SINGLE-TRANSISTOR LATCH IN A FLOATING-BODY SOI MOSFET

Aim: find the drain voltage at which the parasitic bipolar transistor of an n-channel silicon-on-insulator MOSFET sustains its own current, and find how this voltage depends on channel length.

1. PREMISES AND CONVENTIONS

All currents are magnitudes. V is the drain-source voltage, and the source is the reference. The source, body and drain act as emitter, base and collector of a lateral npn transistor in parallel with the surface channel.

Currents:
• I_ch: electron current of the surface channel, before multiplication, at the actual body potential. Turning the channel off means I_ch = 0.
• I_C: electron current injected by the source into the body and arriving at the drain high-field region, before multiplication.
• I_B: hole current consumed by recombination in the body.
• I_D: drain terminal current.

Premises:
(P1) The body has no contact. Thermal generation is neglected.
(P2) Channel electrons and bipolar electrons are multiplied by the same factor M. Each electron entering the high-field region gives, on average, M electrons at the drain and M − 1 holes, which enter the body.
(P3) M follows the Miller form, with BV > 0, k > 0 and 0 < V < BV:

M = 1/[1 − (V/BV)^k]   (1)

(P4) The neutral body has length L, equal to the channel length and independent of V. Its cross-section A, electron diffusion coefficient D and electron lifetime τ are uniform.
(P5) Electrons cross the neutral body by diffusion at low injection. Their excess density is n_s > 0 at the source edge and zero at the drain edge.
(P6) Holes leave the body by recombination inside it; hole injection into the source and recombination at the film surfaces and in the junctions are neglected. The gain is then limited by base transport.
(P7) In transients V is constant, the body stays quasi-neutral, changes of depletion charge are neglected, and the electron profile keeps its steady-state shape.

2. GAIN OF THE PARASITIC TRANSISTOR

Let y run from the source edge (y = 0) to the drain edge (y = L). In steady state diffusion balances recombination:

D d²n/dy² = n/τ, or d²n/dy² = n/L_n², with L_n = √(Dτ).   (2)

The solution with n(0) = n_s and n(L) = 0 is

n(y) = n_s sinh[(L − y)/L_n] / sinh(L/L_n).   (3)

The current collected at y = L is the diffusion current there:

I_C = −qAD (dn/dy) at y = L
    = (qAD n_s/L_n) / sinh(L/L_n).   (4)

Recombination consumes one hole per electron, so

I_B = (qA/τ) ∫₀ᴸ n dy
    = (qA n_s L_n/τ) [cosh(L/L_n) − 1]/sinh(L/L_n)
    = (qAD n_s/L_n) [cosh(L/L_n) − 1]/sinh(L/L_n).   (5)

The last line uses L_n/τ = D/L_n. Dividing (4) by (5) gives the common-emitter gain before multiplication:

β = I_C/I_B = 1/[cosh(L/L_n) − 1].   (6)

The density n_s cancels, so β does not depend on current under these premises.

For L ≪ L_n, cosh x − 1 → x²/2 with x = L/L_n. Therefore

β ≈ 2(L_n/L)².   (7)

For every x > 0 the power series of cosh x has positive terms, so cosh x − 1 > x²/2. Form (7) thus lies above the gain (6).

3. THE FEEDBACK LOOP

The electron current entering the high-field region is I_ch + I_C. By (P2),

I_D = M(I_ch + I_C).   (8)

The hole current delivered to the body is (M − 1)(I_ch + I_C). In steady state the body charge is constant, so this supply equals the recombination current:

I_B = (M − 1)(I_ch + I_C).   (9)

Insert I_C = βI_B:

I_C = β(M − 1)(I_ch + I_C).

Collect the terms in I_C:

I_C [1 − β(M − 1)] = β(M − 1) I_ch.   (10)

Define the loop gain G = β(M − 1). For G < 1, division is allowed and gives

I_C = G I_ch/(1 − G),
I_ch + I_C = I_ch/(1 − G).

Equation (8) becomes

I_D = M I_ch / [1 − β(M − 1)].   (11)

Check by current continuity: the source supplies I_ch, the collected electrons I_C and the electrons that recombine, I_B. Their sum is I_ch + I_C + (M − 1)(I_ch + I_C) = M(I_ch + I_C), which is I_D.

As G → 1 from below at fixed I_ch > 0, the steady drain current grows without bound. The divergence occurs at finite M, namely

β(M − 1) = 1, or M = 1 + 1/β.   (12)

4. WHY THE GATE LOSES CONTROL

A diverging ratio does not by itself show what happens after the channel is turned off. The body charge balance does.

Let Q = qA ∫₀ᴸ n dy be the magnitude of the stored electron charge. By quasi-neutrality it is also the excess hole charge. From (5), I_B = Q/τ, and by (P7) I_C = βQ/τ. The hole balance is supply minus recombination:

dQ/dt = (M − 1)(I_ch + βQ/τ) − Q/τ
      = (M − 1)I_ch − (1 − G)Q/τ.   (13)

Turn the channel off at t = 0, when the stored charge is Q₀ > 0. With I_ch = 0,

Q(t) = Q₀ exp[−(1 − G)t/τ].   (14)

Three cases follow:
• G < 1: the charge and the bipolar current decay with time constant τ/(1 − G). The gate can turn the device off.
• G = 1: any stored charge persists. The drain current MβQ₀/τ flows without a channel.
• G > 1: the stored charge and the bipolar current grow although the channel is off.

The boundary G = 1 is the latch condition. The voltage that satisfies it is the holding voltage V_h: the lowest drain voltage at which bipolar current, once present, does not decay after the channel is turned off.

With the channel on, (13) also excludes a steady state at G ≥ 1. Both terms on its right side are then non-negative, and the first is positive, so Q keeps rising.

5. HOLDING VOLTAGE

Write u = (V/BV)^k. From (1),

M − 1 = 1/(1 − u) − 1 = u/(1 − u).   (15)

This increases with u, hence with V, so G crosses unity once. Set βu/(1 − u) = 1:

βu = 1 − u,
u = 1/(1 + β).

Taking the k-th root,

V_h = BV (1 + β)^(−1/k).   (16)

Since β > 0, V_h lies below BV: the transistor latches before its drain junction reaches its own breakdown voltage.

The current law can now be written in terms of V_h. Insert (1) and (15) into (11), then multiply numerator and denominator by 1 − u:

I_D/I_ch = 1/[1 − u − βu] = 1/[1 − (1 + β)u].

By (16), (1 + β)u = (V/V_h)^k. Hence, for V < V_h,

I_D = I_ch / [1 − (V/V_h)^k].   (17)

The feedback preserves the Miller form and replaces BV by V_h.

6. DEPENDENCE ON CHANNEL LENGTH

From (6), with x = L/L_n,

1 + β = cosh x/(cosh x − 1).

Equation (16) then reads

V_h = BV [1 − 1/cosh(L/L_n)]^(1/k).   (18)

For L ≪ L_n the bracket tends to x²/2, so

V_h ≈ BV [L²/(2L_n²)]^(1/k), proportional to L^(2/k).   (19)

To see how the power law is approached, take the logarithmic slope of (18) at fixed BV, k and L_n:

s = d ln V_h/d ln L
  = (1/k) x tanh x/(cosh x − 1).   (20)

As x → 0, x tanh x → x² and cosh x − 1 → x²/2, so s → 2/k. For x > 0, tanh x < x and cosh x − 1 > x²/2 give s < 2/k. The local exponent therefore lies below its short-channel limit.

Using the short-base gain (7) directly in (16) gives the working formula

V_h ≈ BV [1 + 2(L_n/L)²]^(−1/k).   (21)

Because (7) lies above (6), formula (21) gives a lower V_h than (18).

7. NUMERICAL ILLUSTRATION

Take a model device with L = 1 µm, L_n = 5 µm, BV = 12 V and k = 4.

Gain. The length ratio is L/L_n = 0.20. The short-base form (7) gives β = 50.0; the full form (6) gives β = 49.8.

Latch. Condition (12) requires M = 1.02. Formula (21) gives

V_h = 4.490 V,

and the full form (18) gives 4.494 V.

Below latch. At V = 4 V, using β from (7), M = 1.012 and the loop gain is G = 0.625. Equation (11) gives I_D = 2.70 I_ch. If the channel is then turned off, the stored charge decays with time constant 2.67 τ.

Length scaling. The short-channel exponent is 2/k = 1/2; the local exponent from (20) is 0.492. Halving L at fixed L_n, BV and k raises the short-base gain to 200 and lowers V_h from (21) to 3.19 V, a factor of 0.710. The pure power law (19) gives a factor of 0.707.

Channel length L is varied on logarithmic axes to show the holding voltage from the full form (18) and from the power law (19), with L_n = 5 µm, BV = 12 V and k = 4 held fixed. For L ≪ L_n the two curves merge into a straight line. As L approaches and passes L_n, the full form bends below the power law and levels off towards BV, whereas the power law continues above BV.

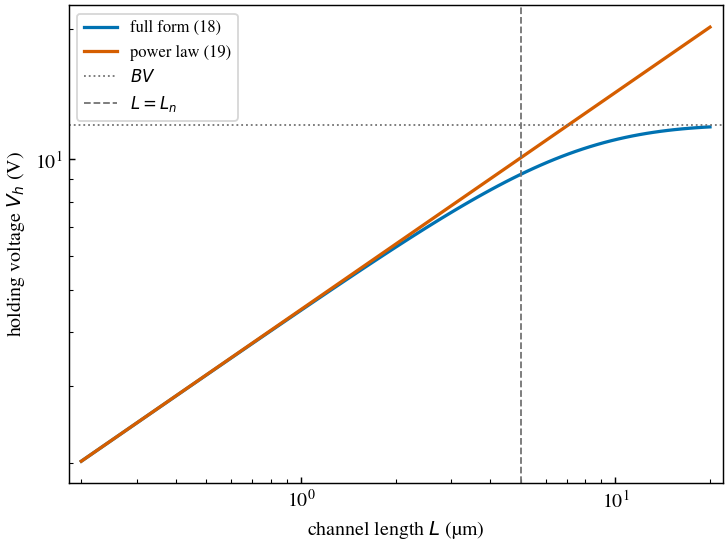

